Two sites that condense: the quasi-chemical critical temperature

The model

Molecules adsorb on one kind of threefold hollow site of an fcc(111) surface. These sites form a triangular lattice, so each has z = 6 nearest neighbours. A site holds at most one molecule, and each occupied neighbour pair has energy −|w|. Write

b = exp(|w|/kT), λ = q exp(μ/kT),

where μ is the chemical potential and q the partition function of one isolated adsorbed molecule.

Keep just two neighbouring sites. Each has z − 1 neighbours outside the pair. The quasi-chemical closure lets every outside neighbour multiply the weight of an occupied site, relative to an empty one, by the same independent factor y. With a = λy^(z−1), the four states have these weights:

both empty: 1
left filled: a
right filled: a
both filled: a²b

Stop and predict: what fixes y?

The coverage θ must be the same when a single site is treated with all z neighbours replaced by factors y. The single site gives θ/(1−θ) = λy^z = ay. The pair gives

θ/(1−θ) = a(1 + ab)/(1 + a).

Hence y = (1 + ab)/(1 + a), and the isotherm is

λ = a[(1 + a)/(1 + ab)]^(z−1).

Finding the critical point

The coverage rises with a, because

d ln[θ/(1−θ)]/d ln a = 1 + ab/(1 + ab) − a/(1 + a) > 0.

A loop in the isotherm therefore appears when λ falls with rising a somewhere. The slope is

d ln λ/d ln a = 1 − (z−1)a(b−1)/[(1 + a)(1 + ab)].

Stop and predict: at which coverage does the slope first reach zero?

Dividing (1 + a)(1 + ab) by a gives 1/a + ab + 1 + b. This is smallest at a = 1/√b, where it equals (1 + √b)². There θ/(1−θ) = 1, so θ = 1/2. The smallest slope is

1 − (z−1)(√b − 1)/(√b + 1).

It vanishes at √b = z/(z−2). Since √b = exp(|w|/2kT), for z > 2

kTc = |w|/(2 ln[z/(z−2)]).

For z = 6, √b = 3/2 and kTc = 1.23 |w|. At this point a = 2/3, and both sites are filled with probability 3/10. Independent filling at θ = 1/2 would give 1/4.

Solving the two phases

Replacing a by 1/(ab) turns θ into 1 − θ and λ into 1/(b^z λ). Thus ln λ + (z/2) ln b is odd about θ = 1/2, and Maxwell's equal-area rule places coexistence at λ = b^(−z/2).

For z = 6, set r = √b and a = x⁵/r. The fifth root of the coexistence condition is

x(r + x⁵) = 1 + rx⁵, or x⁶ − 1 = rx(x⁴ − 1).

One solution is x = 1, which is half coverage.

Stop and predict: what must happen to the other positive solutions at Tc?

Divide by x² − 1, then by x², and put u = x + 1/x:

u² − 1 = ru, u = [r + √(r² + 4)]/2.

Two distinct positive values of x need u > 2. Since r = u − 1/u rises with u, this means r > 3/2, which is T < Tc. At Tc both solutions merge with x = 1. Below it,

x = [u ± √(u² − 4)]/2, θ = x⁶/(1 + x⁶).

The plus sign gives the dense phase, the minus sign the dilute phase.

Numbers

Take an assumed attraction |w| = 30 meV. The model gives Tc = 429 K. At 350 K:

r = 1.644
u = 2.117
dense coverage = 0.885
dilute coverage = 0.115

At a mean coverage of 1/2, the lever rule assigns half of the sites to each phase.

How do the coverages of the two phases change as the layer is warmed towards Tc? The curve shows the coexistence temperature against coverage for z = 6 and |w| = 30 meV; the horizontal line at 350 K cuts it at the dilute and dense coverages found above. With rising temperature the two branches draw together, and they meet at θ = 1/2 at the top of the curve, Tc = 429 K.

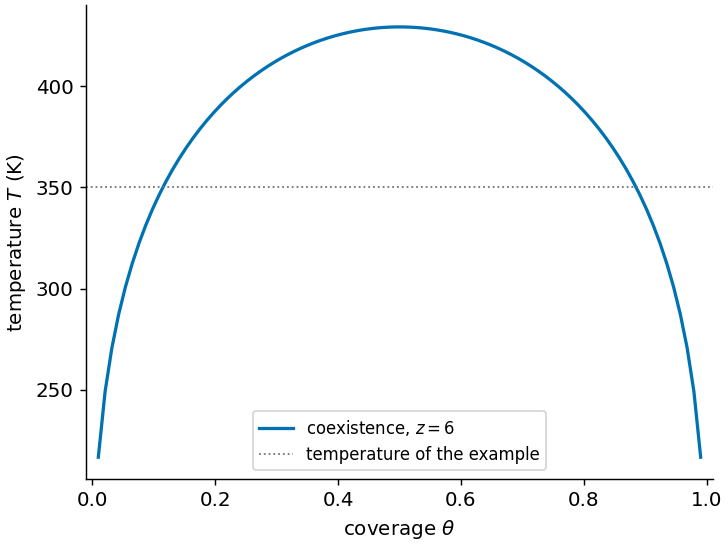

The chain and random mixing

Stop and predict: what happens on a chain, where z = 2?

The smallest slope becomes 2/(√b + 1), which is positive at every T > 0. The chain does not condense, in agreement with Tc → 0 as z → 2 from above.

For random mixing, neighbours are filled independently, so

ln λ = ln[θ/(1−θ)] − z|w|θ/kT.

Its slope in θ is 1/[θ(1−θ)] − z|w|/kT. The first term is smallest at θ = 1/2, where it equals 4, so kTc = z|w|/4. With the same |w| and z = 6 this gives 522 K; the quasi-chemical value is 0.822 of it.

At large z, ln[z/(z−2)] = 2/z + 2/z² + …, and therefore

kTc = z|w|/4 − |w|/4 + terms that vanish as z → ∞.

The ratio of the two critical temperatures tends to 1, while the difference in kTc tends to −|w|/4. The two-site closure thus yields kTc = |w|/(2 ln[z/(z−2)]) for z > 2, and approaches the random-mixing result in ratio as z → ∞. The triangular lattice enters through z = 6 alone.